# Stability of a UHF determinant: spin-conserving and spin-flip blocks

**Conventions.** Atomic units are used: energies in hartree ($E_h$), lengths in bohr. The Hamiltonian $H$ is nonrelativistic and spin-free, with fixed nuclei. Both spins share one finite set of real spatial basis functions.

A generalized Hartree-Fock (GHF) determinant is built from arbitrary complex two-component spin orbitals. In an unrestricted (UHF) determinant each orbital has spin $\alpha$ or $\beta$ along $z$, so the determinant is an eigenfunction of $S_z$, with eigenvalue $M$. In a closed-shell restricted (RHF) determinant the $\alpha$ and $\beta$ spatial orbitals coincide.

Indices $i,j$ label occupied orbitals and $a,b$ virtual ones. Integrals over spatial orbitals are

$$(pq|rs)=\iint \frac{\phi_p^*(\mathbf r)\phi_q(\mathbf r)\,\phi_r^*(\mathbf r')\phi_s(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d\mathbf r\,d\mathbf r' .$$

Square brackets $[pq|rs]$ denote the same integral over spin orbitals, spin sums included. The Coulomb self-energy $(\rho|\rho)$ of a nonzero real density $\rho$ is positive. A stationary determinant is called *stable* in a class of variations if the second-order energy change is non-negative throughout that class.

## Problem 1. The GHF Hessian

Let $\Phi$ be a normalized determinant with energy $E_0$. By Thouless's theorem, every determinant not orthogonal to $\Phi$ is proportional to

$$|t\rangle=e^{T}|\Phi\rangle,\qquad T=\sum_{ai}t_{ai}\,\hat c_a^\dagger \hat c_i ,$$

where the sum runs over spin orbitals. Find the condition for stationarity and the energy to second order in $t$.

**Solution.** The operator $e^T$ replaces each occupied orbital $\phi_i$ by $\phi_i+\sum_a t_{ai}\phi_a$. Write

$$E(t)-E_0=\frac{\langle t|H-E_0|t\rangle}{\langle t|t\rangle}.$$

The numerator vanishes at $t=0$ and the denominator is $1+O(t^2)$. Through second order it therefore suffices to expand the numerator, with $e^T=1+T+\tfrac12T^2+\dots$

Let $\Phi_i^a=\hat c_a^\dagger\hat c_i\Phi$ and $\Phi_{ij}^{ab}=\hat c_a^\dagger\hat c_i\hat c_b^\dagger\hat c_j\Phi$. The linear term is $2\,\mathrm{Re}\sum t_{ai}^*f_{ai}$, where $f_{ai}=\langle\Phi_i^a|H|\Phi\rangle$ is an element of the Fock matrix. Stationarity means $f_{ai}=0$. Choose canonical orbitals, which diagonalize the occupied and virtual blocks of $f$ with eigenvalues $\varepsilon$. The Slater-Condon rules then give

$$A_{ai,bj}=\langle\Phi_i^a|H-E_0|\Phi_j^b\rangle=(\varepsilon_a-\varepsilon_i)\delta_{ab}\delta_{ij}+[ai|jb]-[ab|ji], \tag{1}$$

$$B_{ai,bj}=\langle\Phi_{ij}^{ab}|H|\Phi\rangle=[ai|bj]-[aj|bi]. \tag{2}$$

$A$ is Hermitian and $B$ is symmetric. One $T$ on each side of $H-E_0$ produces $t^\dagger At$. The term $\tfrac12T^2$ in the bra produces $\tfrac12t^\dagger Bt^*$, and in the ket its complex conjugate. The second-order energy is

$$E^{(2)}=t^\dagger At+\mathrm{Re}\,(t^\dagger Bt^*)=\frac12\begin{pmatrix}t\\ t^*\end{pmatrix}^{\dagger}\begin{pmatrix}A&B\\ B^*&A^*\end{pmatrix}\begin{pmatrix}t\\ t^*\end{pmatrix}. \tag{3}$$

## Problem 2. Real orbitals

Let the orbitals of $\Phi$ be real. Separate the real and imaginary variations.

**Solution.** $A$ and $B$ are now real and symmetric. Put $t=\xi+i\eta$ with real $\xi,\eta$. The mixed terms of $t^\dagger At$ cancel by symmetry, and those of $t^\dagger Bt^*$ are imaginary. Hence

$$E^{(2)}=\xi^{\mathsf T}(A+B)\,\xi+\eta^{\mathsf T}(A-B)\,\eta . \tag{4}$$

$A+B$ governs real variations and $A-B$ imaginary ones. This also fixes the normalization of eigenvalues: a step $t$ along an eigenvector with eigenvalue $\lambda$ changes the energy by $\lambda\,t^\dagger t$ to second order.

## Problem 3. The Seeger-Pople blocks

Let $\Phi$ be a real stationary UHF determinant. Carry out the spin sums in (1) and (2).

**Solution.** The Fock operator is diagonal in spin, so $f_{ai}=0$ also for $a$ and $i$ of opposite spin. A UHF stationary point is thus a GHF stationary point.

From here on the indices label spatial orbitals, and a bar marks those of spin $\beta$. There are three kinds of amplitude:

- $t'$, for $i\to a$ and $\bar\imath\to\bar a$, with $\Delta M=0$;
- $t_-$, for $i\to\bar a$, with $\Delta M=-1$;
- $t_+$, for $\bar\imath\to a$, with $\Delta M=+1$.

$H$ commutes with $S_z$. An element of $A$ therefore vanishes unless its two excitations have equal $\Delta M$. An element of $B$ vanishes unless their $\Delta M$ add to zero. Neither matrix couples $t'$ to $t_\pm$:

$$A=A'\oplus A'',\qquad B=B'\oplus B''.$$

The integral $[pq|rs]$ equals $(pq|rs)$ if $p,q$ share a spin and $r,s$ share a spin, and is zero otherwise.

*Spin-conserving block.* Let $a,i$ belong to spin $\sigma$ and $b,j$ to spin $\sigma'$. The first integral in (1) and in (2) survives for all $\sigma,\sigma'$. The second requires $\sigma=\sigma'$:

$$\begin{aligned}A'_{ai\sigma,\,bj\sigma'}&=\delta_{\sigma\sigma'}\big[(\varepsilon_a-\varepsilon_i)\delta_{ab}\delta_{ij}-(ab|ij)\big]+(ai|bj),\\ B'_{ai\sigma,\,bj\sigma'}&=(ai|bj)-\delta_{\sigma\sigma'}\,(aj|bi).\end{aligned} \tag{5}$$

*Spin-flip block.* Now $a$ and $i$ have opposite spins, so the first integral in (1) and in (2) vanishes. The integral $[ab|ji]$ survives between flips of the same direction, and $[aj|bi]$ between flips of opposite direction. In the order $(t_-,t_+)$,

$$A''\pm B''=\begin{pmatrix}A_-&\pm C\\ \pm C^{\mathsf T}&A_+\end{pmatrix}, \tag{6}$$

$$\begin{aligned}(A_-)_{\bar ai,\,\bar bj}&=(\varepsilon_{\bar a}-\varepsilon_i)\delta_{ab}\delta_{ij}-(\bar a\bar b|ij),\\ (A_+)_{a\bar\imath,\,b\bar\jmath}&=(\varepsilon_a-\varepsilon_{\bar\imath})\delta_{ab}\delta_{ij}-(ab|\bar\imath\bar\jmath),\\ C_{\bar ai,\,b\bar\jmath}&=-(\bar a\bar\jmath|bi).\end{aligned} \tag{7}$$

With (4), the Hessian splits into four real symmetric blocks:

| Block | Amplitudes | Variation leads to |
|---|---|---|
| $A'+B'$ | real, spin-conserving | real UHF |
| $A'-B'$ | imaginary, spin-conserving | complex UHF |
| $A''+B''$ | real, spin-flip | real GHF |
| $A''-B''$ | imaginary, spin-flip | complex GHF |

## Problem 4. Rotation about z

Show that $A''+B''$ and $A''-B''$ have the same spectrum, and state the spin-flip condition.

**Solution.** The spin rotation $U=e^{-i\varphi S_z}$ commutes with $H$ and multiplies $\Phi$ by a phase. It multiplies an excitation operator by $e^{-i\varphi\Delta M}$. So $E(t)$ is invariant under

$$t'\to t',\qquad t_-\to e^{i\varphi}t_-,\qquad t_+\to e^{-i\varphi}t_+ .$$

At $\varphi=\pi/2$ the real vector $(\xi_-,\xi_+)$ becomes the imaginary vector $i(\xi_-,-\xi_+)$. By (4), equality of the two energies for every $\xi$ means

$$A''-B''=\Pi\,(A''+B'')\,\Pi,\qquad \Pi=\begin{pmatrix}1&0\\0&-1\end{pmatrix}. \tag{8}$$

This agrees with (6), where $\Pi$ reverses the sign of $C$. Since $\Pi$ is orthogonal and its own inverse, the two matrices are isospectral, and their eigenvectors differ by the sign of the $t_+$ part.

One diagonalization thus tests real and imaginary spin flips together. A real UHF point is stable against spin flips if and only if

$$A''+B''\ \text{is positive semidefinite}. \tag{9}$$

It is stable in the full GHF space if, in addition, $A'+B'$ and $A'-B'$ are positive semidefinite.

## Problem 5. Rotation about y

Show that $A''+B''$ has a zero eigenvalue whenever $\Phi$ is not a singlet.

**Solution.** The rotation $e^{-i\vartheta S_y}$ commutes with $H$ and carries stationary determinants into stationary determinants. The gradient of $E(t)$ therefore vanishes along the curve $t(\vartheta)$ that it generates. Differentiating the gradient at $\vartheta=0$ shows that the Hessian annihilates the tangent of this curve.

To first order, $e^{-i\vartheta S_y}=1+\tfrac\vartheta2(S_--S_+)$. In terms of spatial overlaps,

$$S_-\Phi=\sum_{\bar ai}\langle\bar a|i\rangle\,\Phi_i^{\bar a},\qquad S_+\Phi=\sum_{a\bar\imath}\langle a|\bar\imath\rangle\,\Phi_{\bar\imath}^{a}.$$

The tangent is the real spin-flip vector $g/2$, with

$$(g_-)_{\bar ai}=\langle\bar a|i\rangle,\qquad (g_+)_{a\bar\imath}=-\langle a|\bar\imath\rangle,\qquad (A''+B'')\,g=0. \tag{10}$$

Its squared length is

$$g^{\mathsf T}g=\langle S_+S_-+S_-S_+\rangle=2\big(\langle S^2\rangle-M^2\big). \tag{11}$$

This is positive unless $S_+\Phi=S_-\Phi=0$, that is, unless $\Phi$ is a singlet. By (8), $\Pi g$ is a null vector of $A''-B''$; it is generated by $S_x$. For a non-singlet UHF point, condition (9) says that the lowest spin-flip eigenvalue is this zero.

## Problem 6. The RHF limit

Reduce the four blocks at a real RHF point.

**Solution.** Bars can be dropped. Define

$${}^3A_{ai,bj}=(\varepsilon_a-\varepsilon_i)\delta_{ab}\delta_{ij}-(ab|ij),\qquad {}^3B_{ai,bj}=-(aj|bi),\qquad G_{ai,bj}=(ai|bj).$$

In the order $(\alpha,\beta)$, equation (5) reads

$$A'=\begin{pmatrix}{}^3A+G&G\\G&{}^3A+G\end{pmatrix},\qquad B'=\begin{pmatrix}{}^3B+G&G\\G&{}^3B+G\end{pmatrix}.$$

Equal $\alpha$ and $\beta$ amplitudes form singlet excitations, with matrices ${}^1A={}^3A+2G$ and ${}^1B={}^3B+2G$. Opposite amplitudes form the $M=0$ triplet excitations, with matrices ${}^3A$ and ${}^3B$.

In (7), $A_-=A_+={}^3A$ and $C=C^{\mathsf T}={}^3B$. The combinations $t_+=t_-$ and $t_+=-t_-$ block-diagonalize (6). With $\simeq$ for orthogonal equivalence,

$$\begin{aligned}A'\pm B'&\simeq({}^1A\pm{}^1B)\oplus({}^3A\pm{}^3B),\\ A''\pm B''&\simeq({}^3A\pm{}^3B)\oplus({}^3A\mp{}^3B).\end{aligned} \tag{12}$$

Each spin-flip block contains *both* triplet matrices. In the whole Hessian each triplet matrix occurs three times and each singlet matrix once. At an RHF point every spin-flip eigenvalue is already an eigenvalue of $A'+B'$ or $A'-B'$, so (9) adds no further condition there.

## Problem 7. Beryllium: basis and integrals

Model the Be atom ($Z$ = 4, four electrons) with one $1s$, one $2s$ and three $2p$ Slater functions. The assumed exponents are $\zeta_c$ = 3.7 for $1s$ and $\zeta$ = 1.0 for $2s$ and $2p$. Keep the $1s$ function $c$ doubly occupied and exclude it from all variations (frozen core). Find the integrals of the two-electron valence Hamiltonian. All numbers below belong to this model.

**Solution.** Write each orbital as $P(r)/r$ times a normalized real spherical harmonic. The normalized radial functions are

$$P_c=2\zeta_c^{3/2}\,r\,e^{-\zeta_cr},\qquad P_p=\frac{2}{\sqrt3}\,\zeta^{5/2}r^2e^{-\zeta r},\qquad P_s=\frac{P_p-\Omega P_c}{\sqrt{1-\Omega^2}} .$$

Here the $2s$ function has been orthogonalized to the core, with

$$\Omega=\int_0^\infty P_cP_p\,dr=\frac{8\sqrt3\,\zeta_c^{3/2}\zeta^{5/2}}{(\zeta_c+\zeta)^4}.$$

The valence orbitals are $s,p_x,p_y,p_z$. In integrals and as labels the last three are written $x,y,z$.

The multipole expansion of $1/|\mathbf r-\mathbf r'|$ leads to the radial integrals

$$R^L[\rho,\rho']=\int_0^\infty\!\!\int_0^\infty\rho(r)\,\rho'(r')\,\frac{r_<^L}{r_>^{L+1}}\,dr\,dr' ,$$

where $r_<$ and $r_>$ are the smaller and the larger of $r,r'$. Every product of two radial functions is a sum of terms $r^me^{-\omega r}$. For $\rho=r^me^{-\omega r}$ and $\rho'=r^ne^{-\omega'r}$ with $m,n>L$, splitting the domain at $r=r'$ gives

$$R^L=Y(m,\omega;n,\omega')+Y(n,\omega';m,\omega),$$

$$Y(m,\omega;n,\omega')=\sum_{\nu=0}^{n-L-1}\frac{(n-L-1)!\,(m+L+\nu)!}{\nu!\;\omega'^{\,n-L-\nu}\,(\omega+\omega')^{m+L+\nu+1}} .$$

Take $z$ as polar axis. The Legendre polynomial of degree 1 integrates to $1/\sqrt3$ against the angular part of $sp_z$. That of degree 2 integrates to $2/5$ against $p_z^2$ and to $-1/5$ against $p_x^2$. Rotational invariance gives $2(xz|xz)=(zz|zz)-(xx|zz)$. With $F_0=R^0[P_p^2,P_p^2]$ and $F_2=R^2[P_p^2,P_p^2]/25$,

$$\begin{aligned}(ss|ss)&=J_s=R^0[P_s^2,P_s^2], & (zz|zz)&=F_0+4F_2,\\ (ss|zz)&=J=R^0[P_s^2,P_p^2], & (xx|zz)&=F_0-2F_2,\\ (sz|sz)&=X=\tfrac13R^1[P_sP_p,P_sP_p], & (xz|xz)&=3F_2 .\end{aligned} \tag{13}$$

Integrals not related to these by index symmetry or by relabelling the axes are odd under a reflection and vanish. $X$ and $3F_2$ are self-energies, hence positive.

For angular momentum $l$, the kinetic and nuclear energy is

$$h^0=\int_0^\infty\Big[\tfrac12\Big(\frac{dP}{dr}\Big)^2+\Big(\frac{l(l+1)}{2r^2}-\frac Zr\Big)P^2\Big]dr .$$

This gives $h_p^0=\tfrac12\zeta^2-\tfrac12Z\zeta$ and

$$h_s^0=\frac{\tfrac16\zeta^2-\tfrac12Z\zeta+\Omega^2\big[\tfrac32\zeta_c^2-Z\zeta_c-\tfrac23(\zeta_c-Z)(\zeta_c+\zeta)\big]}{1-\Omega^2}.$$

Adding the Coulomb and exchange fields of the core yields a diagonal valence operator $h$, with

$$\begin{aligned}h_s&=h_s^0+2R^0[P_c^2,P_s^2]-R^0[P_cP_s,P_cP_s],\\ h_p&=h_p^0+2R^0[P_c^2,P_p^2]-\tfrac13R^1[P_cP_p,P_cP_p].\end{aligned}$$

| Integral | Value ($E_h$) |
|---|---|
| $h_s$ | -0.65591 |
| $h_p$ | -0.51461 |
| $J_s$ | 0.35535 |
| $J$ | 0.35887 |
| $X$ | 0.07791 |
| $F_0$ | 0.36328 |
| $F_2$ | 0.007031 |

The valence Hamiltonian is spin-free and has real integrals, so Problems 1 to 6 apply to it. Energies below omit the constant core energy.

## Problem 8. Beryllium: from RHF to UHF

Test the RHF determinant $s^2$ for stability. Follow the instability to a UHF stationary point.

**Solution.** The Fock matrix has no $s$-$p$ element by parity, so $s^2$ is stationary. Its energy is $E_R=2h_s+J_s$ = -0.95646 $E_h$, and

$$\varepsilon_s=h_s+J_s,\qquad \varepsilon_p=h_p+J+(J-X) .$$

The matrices of Problem 6 are multiples of the $3\times3$ unit matrix: ${}^3A=\varepsilon_p-\varepsilon_s-J$, ${}^3B=-X$, $G=X$. Define

$$\tau=h_p-h_s-J_s+J-2X .$$

| Matrix | Eigenvalue | Value ($E_h$) |
|---|---|---|
| ${}^3A+{}^3B$ | $\tau$ | -0.01100 |
| ${}^3A-{}^3B$ and ${}^1A-{}^1B$ | $\tau+2X$ | 0.14482 |
| ${}^1A+{}^1B$ | $\tau+4X$ | 0.30064 |

Since $\tau<0$, the RHF point is unstable against real triplet variations. Take the one with opposite $\alpha$ and $\beta$ amplitudes along $p_z$. The occupied orbitals $o,\bar o$ and their virtual partners $v,\bar v$ are

$$\begin{aligned}o&=\cos\theta\,s+\sin\theta\,p_z, & v&=-\sin\theta\,s+\cos\theta\,p_z,\\ \bar o&=\cos\theta\,s-\sin\theta\,p_z, & \bar v&=\sin\theta\,s+\cos\theta\,p_z .\end{aligned}$$

For both spins $p_x$ and $p_y$ remain virtual. With $w=\sin^2\theta$, equation (13) gives

$$(oo|\bar o\bar o)=(1-w)^2J_s+2w(1-w)(J-2X)+w^2(F_0+4F_2). \tag{14}$$

Adding the one-electron energy $2(1-w)h_s+2wh_p$,

$$E=E_R+2\tau w+\Lambda w^2,\qquad \Lambda=J_s+F_0+4F_2-2(J-2X) . \tag{15}$$

The difference $\Lambda-4X$ is the self-energy of $p_z^2-s^2$, so $\Lambda>0$. For $-\Lambda<\tau<0$ the minimum lies inside $0<w<1$:

$$w=-\frac{\tau}{\Lambda},\qquad E_U=E_R-\frac{\tau^2}{\Lambda}. \tag{16}$$

This point is stationary against every variation. The reflections $x\to-x$ and $y\to-y$ remove all off-diagonal Fock elements that involve $p_x$ or $p_y$. The reflection $z\to-z$ combined with interchange of the spins maps $o$ to $\bar o$ and $v$ to $-\bar v$, so $f_{\bar v\bar o}=-f_{vo}$. Then $dE/d\theta=2f_{vo}-2f_{\bar v\bar o}=4f_{vo}$, and both elements vanish at (16). The orbitals are therefore also canonical.

The model has $\Lambda$ = 0.34065 $E_h$, $w$ = 0.0323 and $E_U-E_R$ = -0.000355 $E_h$.

## Problem 9. Beryllium: the four blocks at the UHF point

Diagonalize $A'\pm B'$ and $A''\pm B''$ at the point (16). Decide whether (9) holds.

**Solution.** Each block is $6\times6$. The reflections in $x$ and $y$ split it into three $2\times2$ matrices, one for each virtual orbital $a=v,x,y$ with its $\beta$ partner $\bar a$. Those for $x$ and $y$ are equal. The combined reflection and spin interchange gives $\varepsilon_{\bar o}=\varepsilon_o$ and $\varepsilon_{\bar a}=\varepsilon_a$, and makes the two diagonal elements of each matrix equal.

Let $\tilde f$ be $h$ plus the Coulomb potential of the density $\bar o^2$. The $\alpha$ Fock operator is $\tilde f$ plus the Coulomb minus the exchange operator of $o$, and these two cancel when acting on $o$. Hence

$$\varepsilon_o=\tilde f_{oo},\qquad \tilde f_{vo}=0,\qquad \varepsilon_a=\tilde f_{aa}+(aa|oo)-(ao|ao).$$

Define

$$\Delta_a=\tilde f_{aa}-\tilde f_{oo},\qquad k_a=(ao|\bar a\bar o),\qquad \Gamma_a=\Delta_a-(ao|ao)+(aa|oo)-(\bar a\bar a|oo).$$

Equations (5) to (7) become

$$A'=\begin{pmatrix}\Delta_a&k_a\\k_a&\Delta_a\end{pmatrix},\qquad B'=\begin{pmatrix}0&k_a\\k_a&0\end{pmatrix},\qquad A''\pm B''=\begin{pmatrix}\Gamma_a&\mp k_a\\ \mp k_a&\Gamma_a\end{pmatrix}. \tag{17}$$

All have the eigenvectors $(1,1)$ and $(1,-1)$.

*Case $a=x$.* Here $\bar a=a$, and (13) gives

$$k_x=(1-w)X-3wF_2,\qquad (xo|xo)=(1-w)X+3wF_2,$$

$$\tilde f_{xx}=h_p+(1-w)J+w(F_0-2F_2),\qquad \tilde f_{oo}=(1-w)h_s+wh_p+(oo|\bar o\bar o).$$

Insert (14) and collect the factor $1-w$:

$$\Delta_x=(1-w)(\tau+\Lambda w+2X)-6wF_2 .$$

By (16), $\tau+\Lambda w=0$. So $\Delta_x=2k_x$ and $\Gamma_x=k_x-6wF_2$.

*Case $a=v$.* Directly, $\tilde f_{sz}=(sz|\bar o\bar o)=-X\sin2\theta$. Since $o$ and $v$ diagonalize $\tilde f$ in the plane of $s$ and $p_z$, also $\tilde f_{sz}=-\tfrac12\Delta_v\sin2\theta$. Thus $\Delta_v=2X$. The transition densities are

$$vo=\cos2\theta\;sp_z+\tfrac12\sin2\theta\,(p_z^2-s^2),\qquad \bar v\bar o=\cos2\theta\;sp_z-\tfrac12\sin2\theta\,(p_z^2-s^2).$$

Their two parts have opposite parity and do not interact. Therefore

$$k_v=(1-2w)^2X-w(1-w)(\Lambda-4X)=X-w(1-w)\Lambda,$$

$$(vo|vo)=(1-2w)^2X+w(1-w)(\Lambda-4X).$$

From $v^2-\bar v^2=-2\sin2\theta\;sp_z$ follows $(vv|oo)-(\bar v\bar v|oo)=-8w(1-w)X$. Summing the terms gives $\Gamma_v=k_v$.

The spectra of (17) are listed below. Each row marked $x,y$ occurs twice.

| Block | Virtual | Eigenvalues | Values ($E_h$) |
|---|---|---|---|
| $A'+B'$ | $v$ | $2X-2k_v$; $2X+2k_v$ | 0.02129; 0.29035 |
| $A'+B'$ | $x,y$ | $0$; $4k_x$ | 0; 0.29885 |
| $A'-B'$ | $v$ | $2X$ (double) | 0.15582 |
| $A'-B'$ | $x,y$ | $2k_x$ (double) | 0.14943 |
| $A''\pm B''$ | $v$ | $0$; $2k_v$ | 0; 0.13453 |
| $A''\pm B''$ | $x,y$ | $-6wF_2$; $2k_x-6wF_2$ | -0.00136; 0.14807 |

The two zeros of $A'+B'$ have the eigenvector $(1,-1)$, which turns the spatial axis of $p_z$ toward $x$ or $y$. The zero of $A''+B''$ is the spin rotation (10), with $g=\sin2\theta\,(1,1)$. By (11), $\langle S^2\rangle=4w(1-w)$ = 0.125.

No spin-conserving eigenvalue is negative: the model's UHF point is stable against real and complex UHF variations. Each spin-flip block, however, has the doubly degenerate eigenvalue

$$\lambda=-6wF_2<0 . \tag{18}$$

Condition (9) fails. The sign in (18) follows from $F_2>0$ and $w>0$. It therefore holds for any radial functions in this frozen-core model with one valence $s$ and one $p$ shell, provided $-\Lambda<\tau<0$.

## Problem 10. Beryllium: the non-collinear determinant

Let $\boldsymbol\sigma$ be the vector of Pauli matrices and $\chi_\alpha,\chi_\beta$ the unit spinors. For a real unit vector $\mathbf d$ put $\mathbf u=(d_xp_x,\,d_yp_y,\,d_zp_z)$, and occupy

$$\psi_\mu=(\cos\theta\,s+\sin\theta\;\mathbf u\cdot\boldsymbol\sigma)\,\chi_\mu,\qquad \mu=\alpha,\beta .$$

Find the energy, recover (18), and minimize within this family.

**Solution.** The two spinors are orthonormal, because the spatial orbitals are orthonormal and $\sum_kd_k^2\sigma_k^2=1$. The choice $\mathbf d=(0,0,1)$ gives the UHF determinant of Problem 8.

Let a prime mark the argument $\mathbf r'$. The product rule for Pauli matrices gives the $2\times2$ density matrix

$$\gamma=\sum_\mu\psi_\mu\psi_\mu'^{\,\dagger}=(1-w)ss'+w\,\mathbf u\cdot\mathbf u'+\big[\sin\theta\cos\theta\,(\mathbf us'+s\mathbf u')+iw\,\mathbf u\times\mathbf u'\big]\cdot\boldsymbol\sigma .$$

The density is $n=2[(1-w)s^2+wu^2]$. By (13), the self-energy of $u^2$ is

$$W=(u^2|u^2)=F_0+4F_2-6F_2\Big(1-\sum_kd_k^4\Big).$$

The Coulomb energy is

$$\tfrac12(n|n)=2(1-w)^2J_s+4w(1-w)J+2w^2W .$$

For the exchange energy use $(\mathbf u\cdot\mathbf u')^2+|\mathbf u\times\mathbf u'|^2=u^2u'^2$:

$$-\frac12\iint\frac{\mathrm{tr}\,\gamma\gamma^\dagger}{|\mathbf r-\mathbf r'|}\,d\mathbf r\,d\mathbf r'=-(1-w)^2J_s-2w(1-w)(J+2X)-w^2W .$$

The sum is (14) with $W$ in place of $F_0+4F_2$. The one-electron energy does not depend on $\mathbf d$, so (15) generalizes to

$$E=E_R+2\tau w+w^2\Big[\Lambda-6F_2\Big(1-\sum_kd_k^4\Big)\Big]. \tag{19}$$

*Curvature at the UHF point.* Take $\mathbf d=(\delta,0,\sqrt{1-\delta^2})$. To first order this adds $p_x$ with the real flip amplitudes $t_-=t_+=\delta\sin\theta$, so $t^\dagger t=2w\delta^2$. To second order (19) changes by $-12w^2F_2\delta^2=-6wF_2\,t^\dagger t$. This is (18), as an eigenvalue of $A''+B''$.

A tilt of $\mathbf d$ toward $y$ gives the same energy change. Through $\sigma_y$ it has the imaginary amplitudes $t_-=-t_+=i\delta\sin\theta$, which form an eigenvector of $A''-B''$, as (8) requires.

*Minimum.* On the unit sphere $\sum_kd_k^4\ge1/3$, with equality at $d_k^2=1/3$. The lowest member of the family has

$$w_G=-\frac{\tau}{\Lambda-4F_2},\qquad E_G=E_R-\frac{\tau^2}{\Lambda-4F_2},$$

provided $0<w_G<1$. The model gives $w_G$ = 0.0352.

The spin magnetization is

$$\mathbf m(\mathbf r)=\mathrm{tr}\,[\boldsymbol\sigma\,\gamma(\mathbf r,\mathbf r)]=2\sin2\theta\;s\,\mathbf u .$$

At the UHF point it lies along $z$ everywhere. For $d_x=d_y=d_z=1/\sqrt3$ it lies along $\mathbf r$, and no global spin rotation brings it onto one axis.

| Determinant | Magnetization | $E-E_R$ ($E_h$) |
|---|---|---|
| RHF | zero | 0 |
| UHF | collinear | -0.000355 |
| GHF, $d_k=1/\sqrt3$ | radial | -0.000387 |

The model's UHF determinant passes both spin-conserving tests and fails the spin-flip test. Its negative spin-flip modes lead to a non-collinear determinant that lies 0.000032 $E_h$ lower.

The plot below shows $E-E_R$ from (19) against $w$ for three fixed directions $\mathbf d$, with the integrals of Problem 7. All three curves leave the RHF point with the same negative slope $2\tau$, because $\mathbf d$ enters only the $w^2$ term. The collinear curve has its minimum at $w$ = 0.0323, but spreading $\mathbf d$ over two or three axes lowers the energy at every $w>0$, down to the minimum for $d_k=1/\sqrt3$ at $w_G$ = 0.0352.

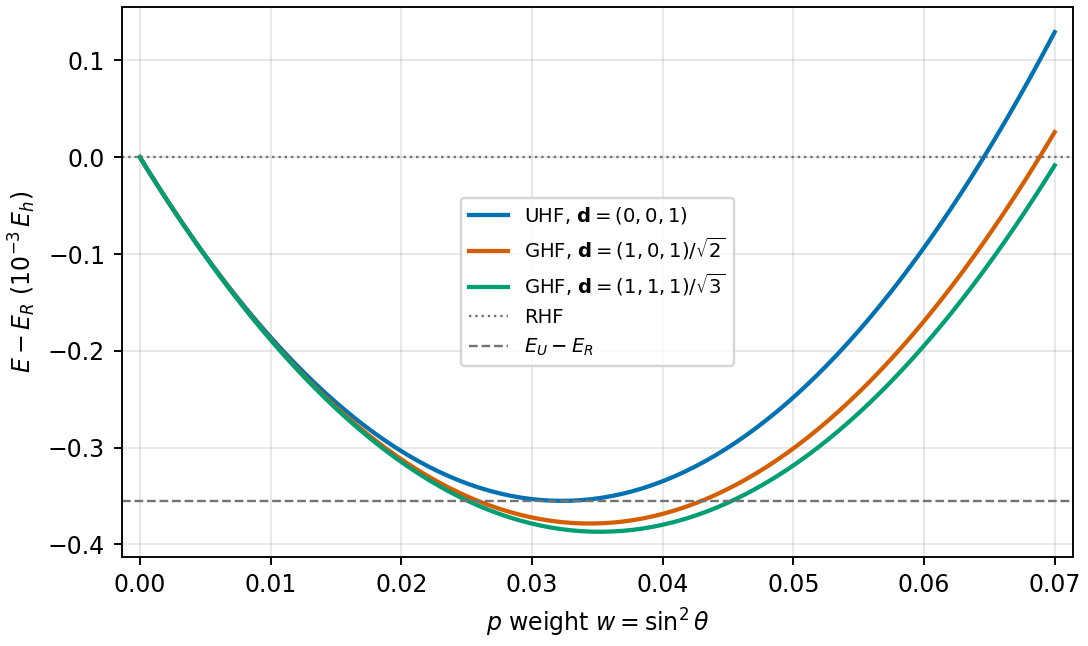

